Dear colleague,

The copper atoms that cross your plasma without being ionised are mainly the fast ones, and this changes the law by which their number falls. Let $K$ be the rate coefficient for ionisation, $n_e$ the electron density, $L$ the thickness of the plasma, $T$ the temperature of the vapour and $m$ the atomic mass. With

$$
v_T=\sqrt{\frac{2k_BT}{m}},\qquad a=\frac{K n_e L}{v_T},\qquad u=\left(\frac a2\right)^{1/3},
$$

the fraction of the incoming neutral flux that leaves as neutrals is, for large $a$,

$$
S(a)\simeq 2u\sqrt{\frac{\pi}{3}}\;e^{-3u^2}.
$$

The exponent grows as $a^{2/3}$, so the decay is a stretched exponential. An atom of the single speed $v_T$ would give $e^{-a}$, which is far smaller when $a$ is large. Here is the full derivation.

## 1. Premises

1. The plasma is a slab $0<z<L$, uniform in the lateral directions, with constant $n_e$ and $K$. The coefficient $K$ does not depend on the velocity of the copper atom.
2. The vapour enters at $z=0$ with a half-Maxwellian velocity distribution: its density in velocity space is proportional to $e^{-m|\mathbf v|^2/(2k_BT)}$ for $v_z>0$ and zero for $v_z<0$.
3. A neutral flies straight at constant velocity until it is ionised. Collisions that deflect it are left out.
4. An ionised atom does not return to the neutral flux.

Survival is counted by flux: $S$ is the number of neutrals leaving at $z=L$ per unit area and time, divided by the number entering at $z=0$ per unit area and time, in steady state.

## 2. From velocities to one integral

Atoms with normal velocity $v_z$ cross the entrance plane at a rate proportional to $v_z$ times their density. The incoming flux in a velocity element $d^3v$ is therefore proportional to

$$
v_z\,e^{-m(v_x^2+v_y^2+v_z^2)/(2k_BT)}\,d^3v .
$$

The time spent in the slab is $L/v_z$, whatever the lateral velocity: an oblique atom has a longer path, but its total speed is larger than $v_z$ in the same proportion. The integrals over $v_x$ and $v_y$ thus give the same factor in the outgoing and the incoming flux, and they cancel.

Set $w=v_z/v_T$. What remains is a weight $w\,e^{-w^2}dw$ on $w>0$. Since

$$
\int_0^\infty w\,e^{-w^2}\,dw=\frac12,
$$

the normalised distribution of the incoming flux is $2w\,e^{-w^2}dw$. The factor $w$ belongs to the flux; a distribution of the density would lack it.

During the crossing, the probability $p$ that an atom is still neutral obeys $dp/dt=-Kn_e\,p$ with $p=1$ at entry. At the exit it is

$$
p=\exp\left(-\frac{Kn_eL}{v_z}\right)=e^{-a/w}.
$$

Averaging over the incoming flux gives

$$
S(a)=\int_0^\infty 2w\,\exp\left(-w^2-\frac aw\right)dw .
$$

This holds for every $a\ge 0$ under the four premises.

## 3. The speed that survives

Two costs compete in the exponent. The term $w^2$ makes fast atoms rare in the vapour, and the term $a/w$ makes slow atoms unlikely to cross. Their sum

$$
f(w)=w^2+\frac aw
$$

has the derivative $f'(w)=2w-a/w^2$, which vanishes at $w^3=a/2$, that is, at $w=u$. The second derivative $f''(w)=2+2a/w^3$ is positive for all $w>0$, so this is the single minimum. With $a=2u^3$,

$$
f(u)=u^2+2u^2=3u^2,\qquad f''(u)=2+4=6 .
$$

The exponent of the result is already visible. To obtain the prefactor with a proof, write the excess over the minimum exactly:

$$
f(w)-3u^2=\frac{w^3-3u^2w+2u^3}{w}=\frac{(w-u)^2(w+2u)}{w}.
$$

Now put $w=u+s$. The integral becomes

$$
S=2u\,e^{-3u^2}J(u),
$$

$$
J(u)=\int_{-u}^{\infty}\left(1+\frac su\right)\exp\left[-s^2\left(1+\frac{2}{1+s/u}\right)\right]ds .
$$

No approximation has been made so far.

## 4. The limit of large $a$

Let $u\to\infty$, which is the same as $a\to\infty$. At any fixed $s$, the integrand of $J$ tends to $e^{-3s^2}$. To exchange limit and integral we need a bound that does not depend on $u$. On the range of integration $1+s/u>0$, so the bracket multiplying $-s^2$ is larger than 1. For $u\ge1$ the integrand therefore lies between zero and

$$
(1+|s|)\,e^{-s^2},
$$

which is integrable over the whole line. The dominated convergence theorem applies, with the integrand set to zero for $s\le-u$, and gives

$$
\lim_{u\to\infty}J(u)=\int_{-\infty}^{\infty}e^{-3s^2}ds=\sqrt{\frac\pi3}.
$$

Hence

$$
S(a)=2u\sqrt{\frac\pi3}\,e^{-3u^2}\,[1+o(1)],\qquad u=\left(\frac a2\right)^{1/3},
$$

which is the stated law. The symbol $o(1)$ denotes a quantity that tends to zero as $a\to\infty$.

## 5. The first correction

The next term tells you how quickly the limit is reached. Let $q=1/u$ and expand the integrand of $J$ in $q$ at fixed $s$. From

$$
\frac{2}{1+qs}=2-2qs+2q^2s^2-\dots
$$

the exponential becomes

$$
e^{-3s^2}\left[1+2qs^3+q^2(2s^6-2s^4)+\dots\right].
$$

Multiplication by $1+qs$ adds $2s^4$ to the coefficient of $q^2$, and this cancels the term $-2s^4$. The integrand is

$$
e^{-3s^2}\left[1+q(s+2s^3)+2q^2s^6+\dots\right].
$$

The term linear in $q$ is odd in $s$ and integrates to zero. For the quadratic one,

$$
\int_{-\infty}^{\infty}2s^6e^{-3s^2}ds=\frac{5}{36}\sqrt{\frac\pi3}.
$$

The expansion may be integrated term by term for the following reason. Where $|s|\le u/2$, we have $1+qs\le 3/2$, so the integrand and its $q$-derivatives up to fourth order are bounded by polynomials in $|s|$ times $e^{-7s^2/3}$. The Taylor remainder after the cubic term then contributes at most a constant times $q^4$. Where $|s|>u/2$, the bound of Section 4 makes the contribution exponentially small in $u^2$, and so is the part of the Gaussian integrals added by extending them to the whole line. The cubic term is odd in $s$, because the integrand depends on $s$ through $qs$ and $s^2$. Therefore

$$
S(a)=2u\sqrt{\frac\pi3}\,e^{-3u^2}\left[1+\frac{5}{36u^2}+O(u^{-4})\right].
$$

## 6. A check by a differential equation

The integral for $S$ obeys a linear equation that can be found without any expansion. For $a>0$ the function $e^{-w^2-a/w}$ vanishes at both ends of the range, so the integral of its derivative is zero:

$$
\int_0^\infty\left(-2w+\frac{a}{w^2}\right)e^{-w^2-a/w}\,dw=0 .
$$

The first part is $-S$. Each derivative of $S$ with respect to $a$ brings down a factor $-1/w$, so

$$
S'''(a)=-2\int_0^\infty\frac{1}{w^2}\,e^{-w^2-a/w}\,dw=-\frac{2S}{a}.
$$

Thus $a\,S'''+2S=0$. Let us insert the leading form $S_0=2u\sqrt{\pi/3}\,e^{-3u^2}$. Since $a=2u^3$, we have $d/da=(6u^2)^{-1}\,d/du$. With $C=2\sqrt{\pi/3}$, three differentiations give

$$
S_0'=C\left(-1+\frac{1}{6u^2}\right)e^{-3u^2},
$$

$$
S_0''=C\left(\frac1u-\frac{1}{6u^3}-\frac{1}{18u^5}\right)e^{-3u^2},
$$

$$
S_0'''=\frac{C}{6u^2}\left(-6+\frac{5}{6u^4}+\frac{5}{18u^6}\right)e^{-3u^2}.
$$

Multiplying the last line by $a=2u^3$ and adding $2S_0$, we find

$$
a\,S_0'''+2S_0=S_0\left(\frac{5}{18u^4}+\frac{5}{54u^6}\right).
$$

The terms of relative order one and $u^{-2}$ have cancelled. This confirms the exponent and the power of $u$ in front. The equation is linear and cannot fix the constant $C$; that comes from the Gaussian integral of Section 4.

## 7. What the law says about your measurement

**Comparison with a single speed.** Since $a=2u^3$, the ratio of the two estimates is

$$
\frac{S_0}{e^{-a}}=2u\sqrt{\frac\pi3}\;e^{\,2u^3-3u^2}.
$$

It exceeds 1 whenever $u>3/2$, that is, $a>27/4$, and it grows without bound. Another choice of the single speed does not cure this. For a fixed speed $c\,v_T$ the estimate is $e^{-a/c}$, and the exponent of the ratio becomes $2u^3/c-3u^2$, which still tends to infinity.

How large must $a$ be before the leading law can replace the full integral, and the single speed fails? The plot shows the integral $S(a)$ of Section 2, the leading law $S_0$ and the estimate $e^{-a}$, all of which depend on $a$ alone. The leading law starts below the integral and closes in on it as $a$ grows, while the single-speed estimate lies above the integral at small $a$, crosses it and then falls ever further below.

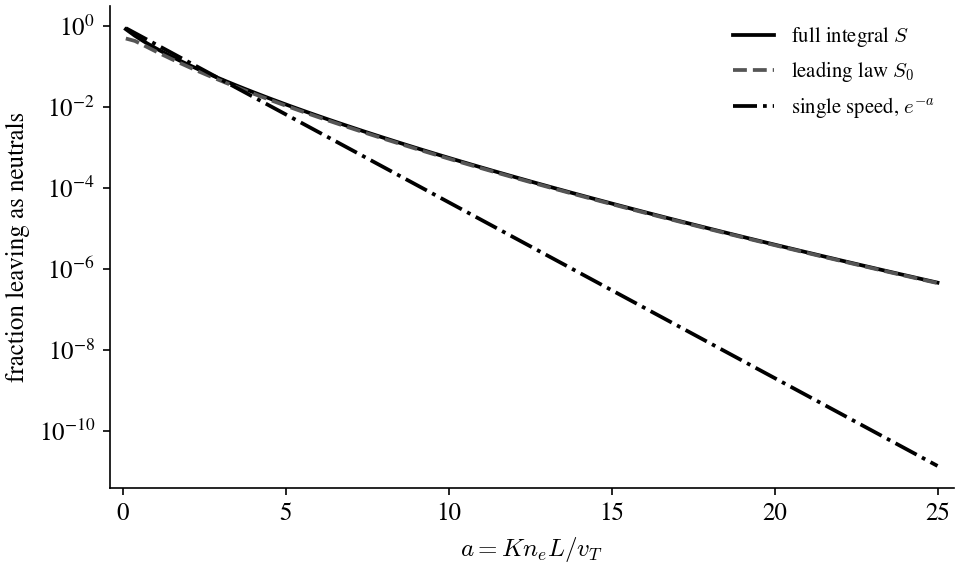

**Dependence on the conditions.** Written out, the leading exponent is

$$
3u^2=3\left(\frac{Kn_eL}{2}\right)^{2/3}\left(\frac{m}{2k_BT}\right)^{1/3}.
$$

Doubling the electron density or the thickness multiplies it by $2^{2/3}$ instead of 2.

**Speed of the survivors.** The flux leaving as neutrals has a distribution in $w$ proportional to $w\,e^{-w^2-a/w}$. By Section 4, the distribution of $s=w-u$ tends to $\sqrt{3/\pi}\,e^{-3s^2}$. The normal velocities of the survivors thus gather around $u\,v_T$, with a standard deviation that tends to $v_T/\sqrt6$. A thicker plasma selects faster atoms.

**Cost of further thickness.** Differentiating the integral for $S$ once gives

$$
-\frac{S'}{S}=\frac{\int_0^\infty 2\,e^{-w^2-a/w}\,dw}{\int_0^\infty 2w\,e^{-w^2-a/w}\,dw}\simeq\frac1u .
$$

The numerator follows from the argument of Section 4 without the factor $1+s/u$, and is $2\sqrt{\pi/3}\,e^{-3u^2}$ to leading order. The local decay length is $u\,v_T/(Kn_e)$, the distance that an atom of the selected speed covers in one mean ionisation time. It grows with $L$, because the selected speed does.

## 8. Copper vapour in an inductively coupled plasma

Take copper of atomic mass 63.55 amu, evaporated at $T=$ 1500 K, and a plasma of thickness $L=$ 20 cm. The plasma is a model with an assumed electron density $n_e=$ 4 × 10¹² cm$^{-3}$ and an assumed ionisation rate coefficient $K=$ 10⁻⁸ cm$^3$/s. The survival below is therefore that of the model.

The thermal speed is $v_T=$ 626 m/s, and the ionisation rate of one atom is $Kn_e=$ 40000 s$^{-1}$. These give

$$
a=12.8,\qquad u=1.86,\qquad 3u^2=10.3.
$$

| Estimate of the neutral survival | Value |
|---|---|
| Single speed, $e^{-a}$ | 2.85 × 10⁻⁶ |
| Leading law, $2u\sqrt{\pi/3}\,e^{-3u^2}$ | 1.25 × 10⁻⁴ |
| Leading law times $1+5/(36u^2)$ | 1.30 × 10⁻⁴ |
| Numerical integral of Section 2 | 1.29 × 10⁻⁴ |

The leading law lies 3.8 % below the integral, and the corrected law lies within 0.10 % of it. The single-speed estimate is too small by a factor of 45.5. The survivors' velocities gather, to leading order, around $u\,v_T=$ 1160 m/s.

Suppose that you measured the survival given by the integral and deduced the electron density from $e^{-a}$, with $K$, $L$ and $v_T$ known. You would obtain 2.80 × 10¹² cm$^{-3}$ instead of the 4 × 10¹² cm$^{-3}$ in the model. The missing part is the speed spread, read as a thinner plasma.